\section*{Jahn--Teller origin of a negative effective $U$ at the silicon vacancy}

Two electrons on one defect repel each other, yet the defect can gain energy by taking them in pairs. This guide derives the condition for a vacancy in the diamond structure, the structure of silicon. At each stop marked \textbf{Predict}, write down an answer before reading on.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item The vacancy has four neighbours, each with one orthonormal dangling orbital pointing at the empty site. Two such orbitals are coupled by the matrix element $-t$, with $t>0$.
\item The nuclei are static. The distortions considered are the two tetragonal ($e$) coordinates $\mathbf Q=(Q_1,Q_2)$, measured from the tetrahedral geometry. They change the couplings linearly and cost the elastic energy $\frac12K|\mathbf Q|^2$, with the same $K>0$ in every charge state.
\item The lowest level of the four orbitals stays filled by two electrons. Their repulsion on each further electron is a constant, included in the one-electron energy $\varepsilon$.
\item Two further electrons repel with energy $U$ if they share an orbital, and with energy at least $U'$ if they occupy different orbitals; the lowest state of the latter kind has energy $U'$. Both $U$ and $U'$ are positive. Interaction terms that move electrons between orbitals are left out.
\end{enumerate}

Energies are those of isolated vacancies. The charge state is written $V^{++}$, $V^{+}$ or $V^{0}$.

\subsection*{2. Which orbital do the electrons enter?}

\textbf{Predict.} Four equivalent orbitals, all coupled equally: how do their levels split?

Put the neighbours in the directions
\begin{equation}
1:(1,1,1),\quad 2:(1,-1,-1),\quad 3:(-1,1,-1),\quad 4:(-1,-1,1).
\end{equation}
Let a state have amplitudes $c_i$. With the orbital energy of a single neighbour as zero, the Hamiltonian gives
\begin{equation}
(H_0c)_i=-t\sum_{j\ne i}c_j=-t\Big(\sum_j c_j-c_i\Big).
\end{equation}
If all amplitudes are equal, the energy is $-3t$. This is the $a_1$ level. If the amplitudes sum to zero, the energy is $+t$. Three independent states satisfy that condition, and they form the $t_2$ level:
\begin{equation}
|x\rangle=\tfrac12(1,1,-1,-1),\quad
|y\rangle=\tfrac12(1,-1,1,-1),\quad
|z\rangle=\tfrac12(1,-1,-1,1).
\end{equation}

Each neighbour has four valence electrons and uses three in its remaining bonds. The neutral vacancy therefore holds four electrons in the dangling orbitals. Two fill $a_1$, and two are left for $t_2$. Removing electrons from $t_2$ gives
\begin{equation}
V^{++}:\ n=0,\qquad V^{+}:\ n=1,\qquad V^{0}:\ n=2,
\end{equation}
where $n$ is the number of $t_2$ electrons.

\subsection*{3. How a distortion splits the $t_2$ level}

The six neighbour pairs form three groups of opposite edges of the tetrahedron: $(12),(34)$ for $x$, $(13),(24)$ for $y$, and $(14),(23)$ for $z$. An $e$ distortion changes both couplings in a group equally, from $-t$ to $-(t+\delta_i)$, and the three changes sum to zero:
\begin{equation}
\delta_i=g\,\mathbf u_i\cdot\mathbf Q,\qquad g>0,
\label{delta}
\end{equation}
\begin{equation}
\mathbf u_z=(1,0),\quad
\mathbf u_x=\left(-\tfrac12,\tfrac{\sqrt3}{2}\right),\quad
\mathbf u_y=\left(-\tfrac12,-\tfrac{\sqrt3}{2}\right),\quad
\mathbf u_x+\mathbf u_y+\mathbf u_z=0 .
\label{uvec}
\end{equation}

\textbf{Predict.} Strengthen the two couplings of the $z$ group and weaken the other four. Does $|z\rangle$ go up or down?

In $|z\rangle$ the amplitudes have equal signs across the $z$ edges and opposite signs across the other four. Each pair enters the expectation value twice, with a product of amplitudes $\pm\frac14$. Hence
\begin{equation}
\langle z|H_1|z\rangle
=2\cdot\tfrac14\left(-2\delta_z+2\delta_x+2\delta_y\right)
=-\delta_z+\delta_x+\delta_y=-2\delta_z ,
\end{equation}
where the last step uses $\delta_x+\delta_y=-\delta_z$. The state goes down. The same calculation gives $-2\delta_x$ for $|x\rangle$ and $-2\delta_y$ for $|y\rangle$.

The off-diagonal elements vanish. The coupling change of one group swaps the neighbours within its two edges, and each of the four states is either unchanged or reversed in sign by that swap. All four are therefore eigenstates of $H_1$. The $a_1$ state shifts by $-(\delta_x+\delta_y+\delta_z)=0$, so its two electrons exert no force along $\mathbf Q$.

Define the force per electron, $F$, as twice $g$. The three one-electron energies are then
\begin{equation}
\varepsilon_i(\mathbf Q)=\varepsilon-F\,\mathbf u_i\cdot\mathbf Q,
\qquad i=x,y,z .
\label{levels}
\end{equation}
At $\mathbf Q=0$ they coincide. Their slopes differ, so one electron in $t_2$ lowers its energy by a distortion linear in $\mathbf Q$. This is the Jahn--Teller instability of the model.

\subsection*{4. Relaxation with $n$ electrons in one orbital}

\textbf{Predict.} One electron gains a certain relaxation energy. Do two electrons in the same orbital gain twice as much?

Put $n$ electrons in $|z\rangle$, with $n=0,1,2$. The number of electron pairs is $n(n-1)/2$, so the total energy is
\begin{equation}
E_n(\mathbf Q)=n\varepsilon+\frac{U}{2}n(n-1)-nFQ_1+\frac K2\left(Q_1^2+Q_2^2\right).
\label{total}
\end{equation}
Complete the square in $Q_1$:
\begin{equation}
-nFQ_1+\frac K2Q_1^2
=\frac K2\left(Q_1-\frac{nF}{K}\right)^2-\frac{n^2F^2}{2K}.
\end{equation}
Since $K>0$, the minimum lies at
\begin{equation}
Q_1=\frac{nF}{K},\qquad Q_2=0,
\end{equation}
and the relaxed energy is
\begin{equation}
E(n)=n\varepsilon+\frac U2n(n-1)-\frac{n^2F^2}{2K}.
\label{relaxed}
\end{equation}

Two electrons gain four times as much as one. They pull twice as hard, and the lattice moves twice as far. With the Jahn--Teller energy of one electron,
\begin{equation}
E_{\rm JT}=\frac{F^2}{2K},
\end{equation}
the gains in $V^{++}$, $V^{+}$ and $V^{0}$ are $0$, $E_{\rm JT}$ and $4E_{\rm JT}$.

\subsection*{5. The effective repulsion}

Let two singly positive vacancies exchange one electron:
\begin{equation}
V^{+}+V^{+}\longrightarrow V^{++}+V^{0}.
\label{reaction}
\end{equation}
The effective repulsion is the energy this reaction costs when every vacancy is relaxed:
\begin{equation}
U_{\rm eff}=E(0)+E(2)-2E(1).
\label{definition}
\end{equation}

\textbf{Predict.} Which terms of \eqref{relaxed} survive in this second difference?

The terms linear in $n$ cancel. The remaining ones give
\begin{equation}
U_{\rm eff}=U-4E_{\rm JT}+2E_{\rm JT}
=U-2E_{\rm JT}=U-\frac{F^2}{K}.
\label{main}
\end{equation}

A second route shows where the attraction enters. Freeze both $V^+$ vacancies at $Q_1=F/K$, each distorted along its own occupied orbital. The level there lies at $\varepsilon-2E_{\rm JT}$. Taking the electron from one vacancy costs $-(\varepsilon-2E_{\rm JT})$, and placing it in the occupied orbital of the other costs $\varepsilon-2E_{\rm JT}+U$. The transfer at frozen geometry therefore costs the full $U$.

Now release the nuclei. The emptied vacancy returns from $F/K$ to $0$, and the doubly occupied one moves on from $F/K$ to $2F/K$. Each is displaced by $F/K$ from its new minimum, so each gains
\begin{equation}
\frac K2\left(\frac FK\right)^2=E_{\rm JT}.
\end{equation}
The sum is again $U-2E_{\rm JT}$. The electrons repel with the same $U$ throughout; the lattice relaxation supplies the negative term.

\subsection*{6. Could the two electrons avoid each other?}

So far both electrons of $V^0$ were placed in one orbital. They could instead occupy two different ones and pay $U'$.

\textbf{Predict.} How large is the relaxation energy with one electron in $|x\rangle$ and one in $|y\rangle$?

The two forces add as vectors. By \eqref{uvec},
\begin{equation}
F(\mathbf u_x+\mathbf u_y)=-F\mathbf u_z ,
\end{equation}
which has magnitude $F$. The relaxation energy is thus $E_{\rm JT}$, the same as for one electron. Any other two different orbitals give the same value, since the sum of their vectors is minus the third. The relaxed energy is
\begin{equation}
E'(2)=2\varepsilon+U'-E_{\rm JT}.
\end{equation}
Inserting it in \eqref{definition} in place of $E(2)$ gives $U'+E_{\rm JT}$. The ground state of $V^0$ is the lower of the two arrangements, so
\begin{equation}
U_{\rm eff}=\min\left(U-\frac{F^2}{K},\ U'+\frac{F^2}{2K}\right).
\label{minimum}
\end{equation}

The second entry is positive because $U'>0$. A negative result must come from the first entry, and a negative first entry is the smaller of the two. Therefore
\begin{equation}
U_{\rm eff}<0\quad\Longleftrightarrow\quad \frac{F^2}{K}>U .
\label{criterion}
\end{equation}
When this criterion is met, the two electrons of $V^0$ share one orbital without any further condition. When $U_{\rm eff}$ is positive, \eqref{main} applies if the shared orbital is the lower arrangement, that is, if
\begin{equation}
U-U'<\frac{3F^2}{2K}.
\label{pairing}
\end{equation}

\subsection*{7. What the sign means for the charge states}

Let the vacancy exchange electrons with a reservoir of chemical potential $\mu$, measured from the same zero as $\varepsilon$. The charge state with the lowest $G(n)=E(n)-n\mu$ is stable, where $E(2)$ now denotes the lower of the two arrangements.

\textbf{Predict.} If $U_{\rm eff}<0$, for which values of $\mu$ is $V^+$ the stable state?

The terms in $\mu$ cancel in the second difference, so
\begin{equation}
G(1)=\frac{G(0)+G(2)}2-\frac{U_{\rm eff}}2 .
\label{average}
\end{equation}
For $U_{\rm eff}<0$, $G(1)$ lies above the average of $G(0)$ and $G(2)$, and hence above the smaller of them. This holds for every $\mu$: $V^+$ is never the stable state. As $\mu$ rises through
\begin{equation}
\mu_0=\frac{E(2)-E(0)}2,
\end{equation}
the stable state changes from $V^{++}$ directly to $V^0$, and two electrons enter together.

For $U_{\rm eff}>0$, $V^+$ is stable when
\begin{equation}
E(1)-E(0)<\mu<E(2)-E(1).
\label{window}
\end{equation}
The width of this interval is $E(2)-2E(1)+E(0)=U_{\rm eff}$.

For the silicon vacancy under the premises of Section 1, the Jahn--Teller distortion thus produces a negative effective $U$ when $F^2/K>U$.

\subsection*{8. Numerical illustration: large $U$ and stiff bonds}

Take a model vacancy in diamond. Its $e$ mode is assumed to have the mass of one carbon atom, $M=$ 12.011 amu, and the compiled transverse optical wavenumber of diamond, $\tilde\nu=$ 1332 cm$^{-1}$ (arXiv:cond-mat/0412643). With $Q_1$ scaled so that the kinetic energy is $\frac12M\dot Q_1^2$, the stiffness is
\begin{equation}
K=M(2\pi c\tilde\nu)^2,
\end{equation}
which equals 78.4 eV/\AA$^2$. The other parameters are assumed as well: a force $F=$ 8 eV/\AA, a repulsion $U=$ 3 eV in one orbital, and $U'=$ 2 eV in different orbitals.

\textbf{Predict.} Will relaxation overcome $U$ here?

The displacement and the relaxation energy vanish in $V^{++}$. In the other charge states, with the electrons in one orbital, they are:

\begin{center}
\begin{tabular}{ccc}
State & Displacement (\AA) & Relaxation energy (eV)\\
\hline
$V^{+}$ & 0.102 & 0.408\\
$V^{0}$ & 0.204 & 1.63
\end{tabular}
\end{center}

The lattice term in \eqref{main} is $F^2/K=$ 0.817 eV, which is smaller than $U$. The first entry of \eqref{minimum} is 2.18 eV and the second is 2.41 eV. The first is lower, so the two electrons of $V^0$ share one orbital, and
\begin{equation}
U_{\rm eff}=U-\frac{F^2}{K}=2.18\ \mathrm{eV}>0 .
\end{equation}
In this model, $V^+$ is stable over an interval of $\mu$ with that width. At the same $U$ and $K$, the sign would change at the force $F_{\rm c}=\sqrt{UK}=$ 15.3 eV/\AA, which is larger than the assumed $F$. The large $U$ and the stiff bonds both raise this threshold, and the model vacancy keeps a positive effective $U$.

Taking the lower of the two entries in \eqref{minimum} gives $U_{\rm eff}$ at each force; both entries are plotted against $F$, with $K=$ 78.4 eV/\AA$^2$, $U=$ 3 eV and $U'=$ 2 eV held fixed. The curves cross at $F=$ 7.23 eV/\AA, beyond which the shared orbital is the lower arrangement. Its curve is still positive at the assumed force and falls below zero only beyond $F_{\rm c}$.

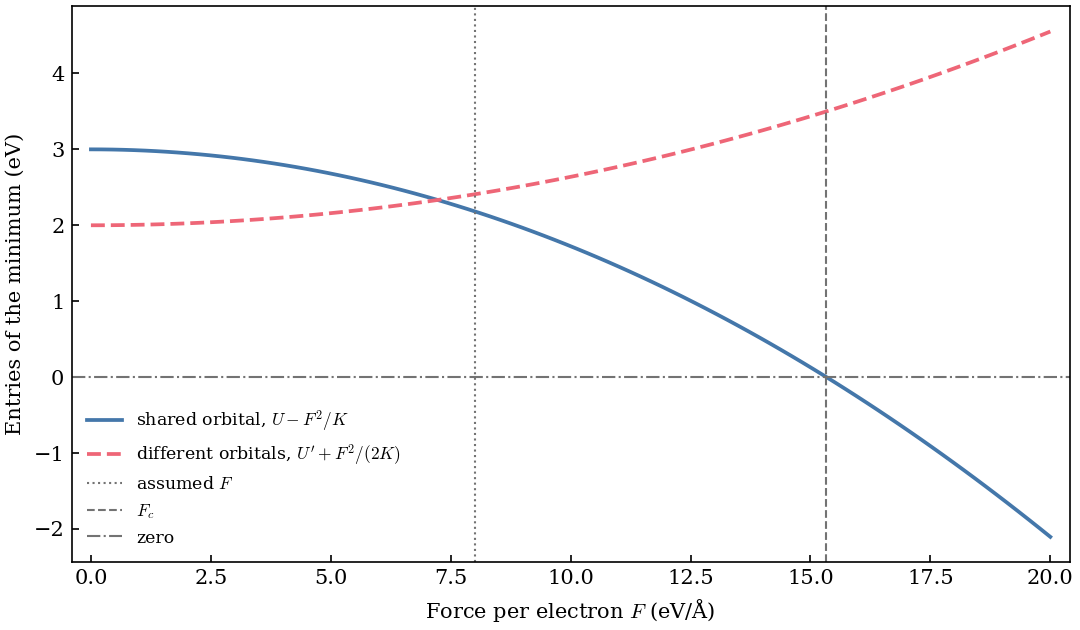

